CRITICAL CURRENT DENSITY AND RECYCLING AMPLIFICATION AT A GRAPHITE TARGET IN H₂

Solution key, 30 marks

PROBLEM

A magnetron has a plane graphite target of area A. An ionisation region lies in front of it, and H₂ enters this region through a plane of the same area A. Behind the entry plane is a reservoir of ideal H₂ gas at rest, with pressure p, temperature T and molecular mass M. The self-sputtering yield is assumed to lie below 1/2.

(a) Derive, from a velocity distribution and current balances, the largest ion current density that fresh gas can supply and the total ion current with recycling. [8]
(b) Derive both results again by counting molecules and generations of impacts. [8]
(c) Find the condition for sustained self-sputtering and decide whether this target can meet it. [4]
(d) Evaluate the results for the model data given below. [5]
(e) State what each derivation assumes. [5]

CONVENTIONS

Currents are ion currents into the target, counted positive. Electrons emitted by the target are not included. Every ion carries one charge e. Hydrogen is followed as H₂ and H₂⁺, so one molecule supplies one ion at a time. Carbon leaves the target as single atoms and returns as C⁺.

Iprim: current of primary ions. A primary impact is the first impact of a molecule after its entry from the reservoir. A molecule that goes back to the reservoir and enters again counts as fresh.
Ig: current of all H₂⁺ ions, primary and recycled.
Iss: current of C⁺ ions.
I = Ig + Iss: total ion current.
Pg: probability that an H₂⁺ impact is followed by another impact of the same hydrogen, which leaves the target as H₂, is ionised in the region and is drawn back.
Yg: mean number of carbon atoms leaving the target per H₂⁺ impact.
Yss: mean number of carbon atoms leaving the target per C⁺ impact, with Yss > 0.
α: probability that a carbon atom from the target is ionised in the region.
β: probability that a carbon ion so formed returns to the target.
Pss = αβYss: mean number of C⁺ impacts that follow directly from one C⁺ impact.

The five quantities Pg, Yg, Yss, α and β do not depend on the current. α and β are the same for atoms released by H₂⁺ and by C⁺.

RESULT TO BE DERIVED

Jcrit = e p / √(2πMkT), with Iprim ≤ A Jcrit

I = Iprim · [1/(1 − Pg)] · [1 + (Yg/Yss) · Pss/(1 − Pss)], for Pg < 1 and Pss < 1

(a) FIRST DERIVATION: VELOCITY INTEGRAL AND CURRENT BALANCES

Step 1. Flux of fresh gas.

Let u be the velocity component of a molecule towards the entry plane. In the reservoir it has the Maxwell distribution

f(u) = √(M/(2πkT)) · exp(−Mu²/(2kT)).

The number density is n = p/(kT). Molecules with u > 0 cross the plane, and those in the interval du contribute n u f(u) du to the flux. Hence

Γ = n ∫₀^∞ u f(u) du.

The integral without its prefactor is

∫₀^∞ u exp(−Mu²/(2kT)) du = kT/M.

Therefore

Γ = n · √(M/(2πkT)) · kT/M = n √(kT/(2πM)).

Inserting n = p/(kT) gives

Γ = p / √(2πMkT).

Step 2. Bound on the primary current.

Each entry leads to at most one primary impact, and each primary impact delivers the charge e. In a steady state the rate of primary impacts cannot exceed the rate of entries, AΓ. Thus

Iprim ≤ e A Γ = A Jcrit, with Jcrit = e p / √(2πMkT).

Equality holds when every entering molecule is ionised and drawn to the target.

The charge count matters here. If every molecule were split and both atoms reached the target as H⁺, each entry would deliver 2e and the bound would be 2Jcrit. The convention of one H₂⁺ per molecule excludes this case.

Step 3. Gas balance.

The H₂⁺ current consists of primary ions and of ions that follow from earlier H₂⁺ impacts:

Ig = Iprim + Pg Ig.

For Pg < 1 this gives

Ig = Iprim/(1 − Pg).

Step 4. Carbon balance.

H₂⁺ impacts release carbon atoms at the rate Yg Ig/e, and C⁺ impacts release them at the rate Yss Iss/e. A fraction αβ of these atoms returns as ions. Multiplying the return rate by e gives

Iss = αβ (Yg Ig + Yss Iss).

Collecting the terms in Iss,

(1 − Pss) Iss = αβYg Ig.

For Pss < 1,

Iss = Ig · αβYg/(1 − Pss).

Since αβ = Pss/Yss, this is

Iss = Ig · (Yg/Yss) · Pss/(1 − Pss).

Step 5. Total current.

Adding Ig and Iss,

I = Ig · [1 + (Yg/Yss) · Pss/(1 − Pss)],

and inserting Ig from step 3 gives the stated formula.

The two balances form a linear system for Ig and Iss with determinant (1 − Pg)(1 − Pss). Under the stated conditions the determinant is positive, so the solution is unique.

Step 6. Limits.

For αβ = 0 no carbon ion returns, and I = Iprim/(1 − Pg). For Pg = 0 every H₂⁺ impact is primary, and the first bracket equals 1. For Yg = Yss the second bracket becomes 1 + Pss/(1 − Pss) = 1/(1 − Pss), as it must when both kinds of ion release the same number of atoms.

(b) SECOND DERIVATION: COUNTING MOLECULES AND GENERATIONS

Step 1. Molecules that reach the plane in a time t.

Mark all reservoir molecules at time zero. Let z > 0 be the distance of a molecule from the entry plane, and let the molecules fly straight during t. A molecule at z has crossed the plane by time t if its velocity towards the plane exceeds z/t. With w = √(2kT/M), the Maxwell distribution gives the probability

Prob(u > z/t) = ½ erfc(z/(wt)).

The number that has crossed per unit area is the sum over all starting distances:

N(t) = n ∫₀^∞ ½ erfc(z/(wt)) dz.

With s = z/(wt),

N(t) = ½ n w t ∫₀^∞ erfc(s) ds.

Integration by parts uses d erfc(s)/ds = −(2/√π) exp(−s²). The boundary term s erfc(s) vanishes at both ends, so

∫₀^∞ erfc(s) ds = (2/√π) ∫₀^∞ s exp(−s²) ds = 1/√π.

Hence

N(t)/t = n w/(2√π) = n √(kT/(2πM)) = p / √(2πMkT).

Each of these molecules can make one primary impact with charge e. The primary current density is therefore at most e N(t)/t = Jcrit.

Step 2. Hydrogen impacts started by one primary impact.

Follow the hydrogen of one primary ion. It makes a further impact with probability Pg, a second further impact with probability Pg², and a k-th further impact with probability Pg^k. The mean number of H₂⁺ impacts, with the primary one included, is

1 + Pg + Pg² + … = 1/(1 − Pg), for Pg < 1.

Step 3. Carbon impacts started by one H₂⁺ impact.

One H₂⁺ impact releases Yg atoms on average, of which αβYg return as ions. This is the first carbon generation. Each C⁺ impact is followed by Pss impacts in the next generation, so generation j has the mean size αβYg Pss^(j−1). The sum over all generations is

αβYg (1 + Pss + Pss² + …) = αβYg/(1 − Pss) = (Yg/Yss) · Pss/(1 − Pss), for Pss < 1.

The first generation contains Yg because hydrogen ions release its atoms. The later ones contain Yss because carbon ions release theirs. This is the origin of the ratio Yg/Yss.

Step 4. All impacts started by one primary impact.

Every H₂⁺ impact counts once itself and starts the carbon generations of step 3. The mean total number of impacts is

K = [1/(1 − Pg)] · [1 + (Yg/Yss) · Pss/(1 − Pss)].

Step 5. From impacts to current.

Let g(a) da be the mean number of impacts that a primary impact causes at an age between a and a + da, with the primary impact itself included at age zero. Its integral over all ages is K. Primary impacts occur at the constant rate Iprim/e. The impact rate at a given moment collects contributions from primary impacts of every age:

I/e = (Iprim/e) ∫ g(a) da = (Iprim/e) K.

Thus I = Iprim K, which is the stated formula.

(c) SUSTAINED SELF-SPUTTERING

Sustained self-sputtering means a constant, non-zero C⁺ current with no hydrogen ions. Set Ig = 0 in the carbon balance:

(1 − Pss) Iss = 0.

A non-zero Iss requires Pss = 1, that is,

αβYss = 1.

The generation count agrees. If m carbon impacts are present when the gas ions are removed, generation j later has the mean size m Pss^j. It is constant for Pss = 1, decays for Pss < 1 and grows for Pss > 1.

For the graphite target, α and β are probabilities, so αβ ≤ 1. With Yss < 1/2,

Pss = αβYss ≤ Yss < 1/2.

The condition cannot be met for any α and β, and a C⁺ current left without hydrogen ions decays.

The same premise limits the second bracket of the amplification. Write x = αβ and

S(x) = 1 + xYg/(1 − xYss).

Its derivative is

dS/dx = Yg/(1 − xYss)²,

which is positive for Yg > 0. S is therefore largest at x = 1:

S ≤ 1 + Yg/(1 − Yss) < 1 + 2Yg.

The last step uses 1 − Yss > 1/2. A small Yg thus keeps the carbon contribution small whatever the ionisation and return probabilities are.

(d) NUMERICAL EVALUATION

Given: p = 1 Pa, T = 300 K, M = 2.016 amu, and a total ion current density J = I/A = 3 A/cm².

Assumed parameters of the model target: Pg = 0.6, α = 0.8, β = 0.7, Yg = 0.02 and Yss = 0.4. Results that use them belong to this model.

Fresh gas. The number density is n = 2.41 × 10²⁰ m⁻³ and the flux is Γ = 1.07 × 10²³ m⁻² s⁻¹. Hence

Jcrit = 1.72 A/cm².

The given J exceeds this value, so primary ions alone cannot carry it. The required amplification is at least J/Jcrit = 1.75.

Amplification. The self-sputtering parameter is Pss = αβYss = 0.224. The two brackets are

1/(1 − Pg) = 2.50
S = 1 + (Yg/Yss) · Pss/(1 − Pss) = 1.014

and their product is K = 2.536. The largest total ion current density of the model is

K Jcrit = 4.35 A/cm²,

which is above the given J. The primary current density needed is J/K = 1.18 A/cm². The fraction of entering molecules that must make a primary impact is J/(K Jcrit) = 0.689.

Carbon ions carry the fraction (S − 1)/S = 1.42 % of the ion current.

Check by partial sums. With the first m terms of both series in part (b), the mean number of impacts per primary impact is

m = 5: 2.339
m = 10: 2.521
m = 20: 2.536
closed form: 2.536

Need for gas recycling. From J = Jprim S/(1 − Pg) and Jprim ≤ Jcrit it follows that

Pg ≥ 1 − S Jcrit/J.

For the assumed α and β this requires Pg ≥ 0.420. Now let α and β take any values up to 1. The largest second bracket is then 1 + Yg/(1 − Yss) = 1.033, which is below J/Jcrit. Self-sputtering without gas recycling therefore cannot supply J in this model. Even at αβ = 1 the gas must be recycled with Pg ≥ 0.409.

Can carbon ions take the place of recycled gas in reaching the given J? The plot shows the largest total ion current density K Jcrit against Pg for the two limits αβ = 0 and αβ = 1, with p = 1 Pa, T = 300 K, Yg = 0.02 and Yss = 0.4 held fixed. The two curves lie close together and both start below J, which they reach only at Pg = 0.428 without carbon ions and at Pg = 0.409 when every carbon atom returns as an ion.

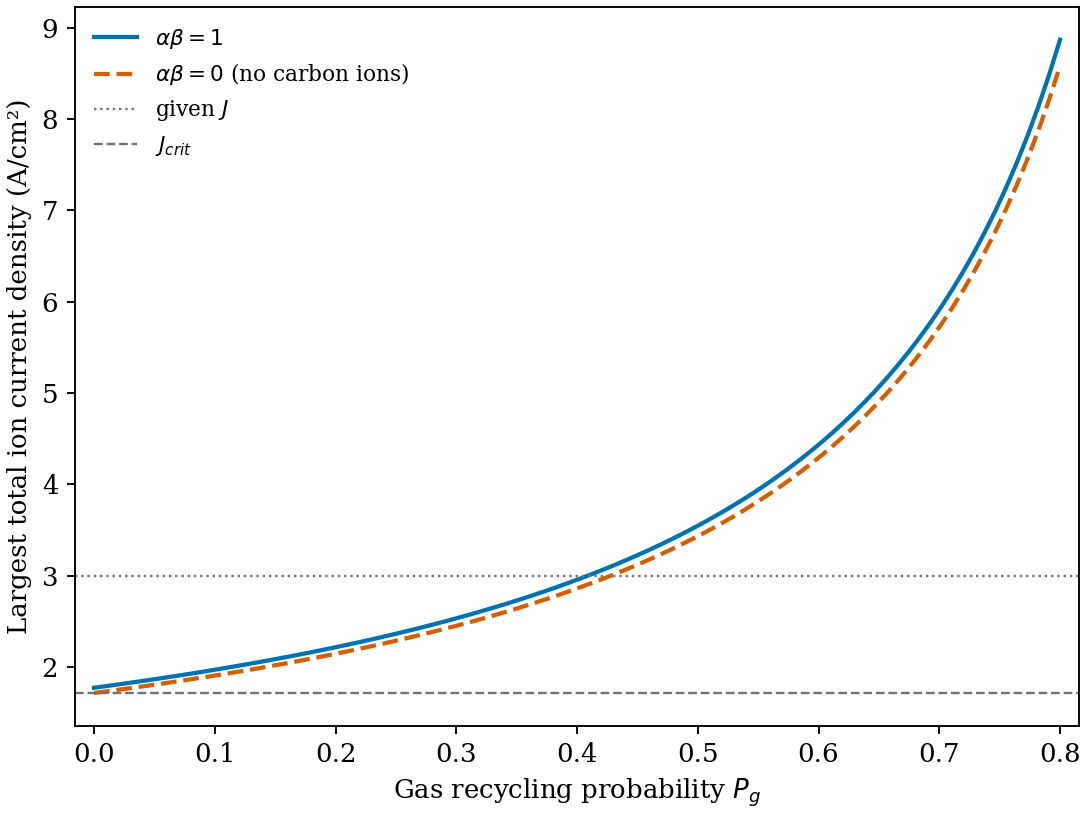

(e) WHAT EACH DERIVATION ASSUMES

Both derivations assume:

1. The reservoir gas is ideal, at rest and Maxwellian, and the plasma does not change the distribution of the entering molecules.
2. Fresh gas enters through a plane of the same area as the target.
3. All ions are singly charged, and one H₂ molecule supplies one H₂⁺ ion at a time.
4. The yields and probabilities are independent of the current, and α and β do not depend on which ion released the carbon atom.
5. C⁺ impacts release no hydrogen, and neutral atoms that strike the target release no carbon.

The first derivation also assumes:

1. The Maxwell distribution holds at the entry plane itself. Collisions behind the plane are allowed if they preserve this distribution.
2. The currents are steady. The balances relate steady currents to each other but do not show that such a state is reached.
3. Pg < 1 and Pss < 1. For Iprim > 0 and αβYg > 0, the carbon balance has a positive right-hand side, so a positive Iss requires Pss < 1.

The second derivation also assumes:

1. The molecules fly straight during the counting time t, and the reservoir is uniform over the distances that contribute to N(t).
2. The mean number of successors of an impact does not depend on its generation.
3. Pg < 1 and Pss < 1, so that both series converge.
4. Primary impacts have occurred at a constant rate for long enough that all ages contributing to K are present.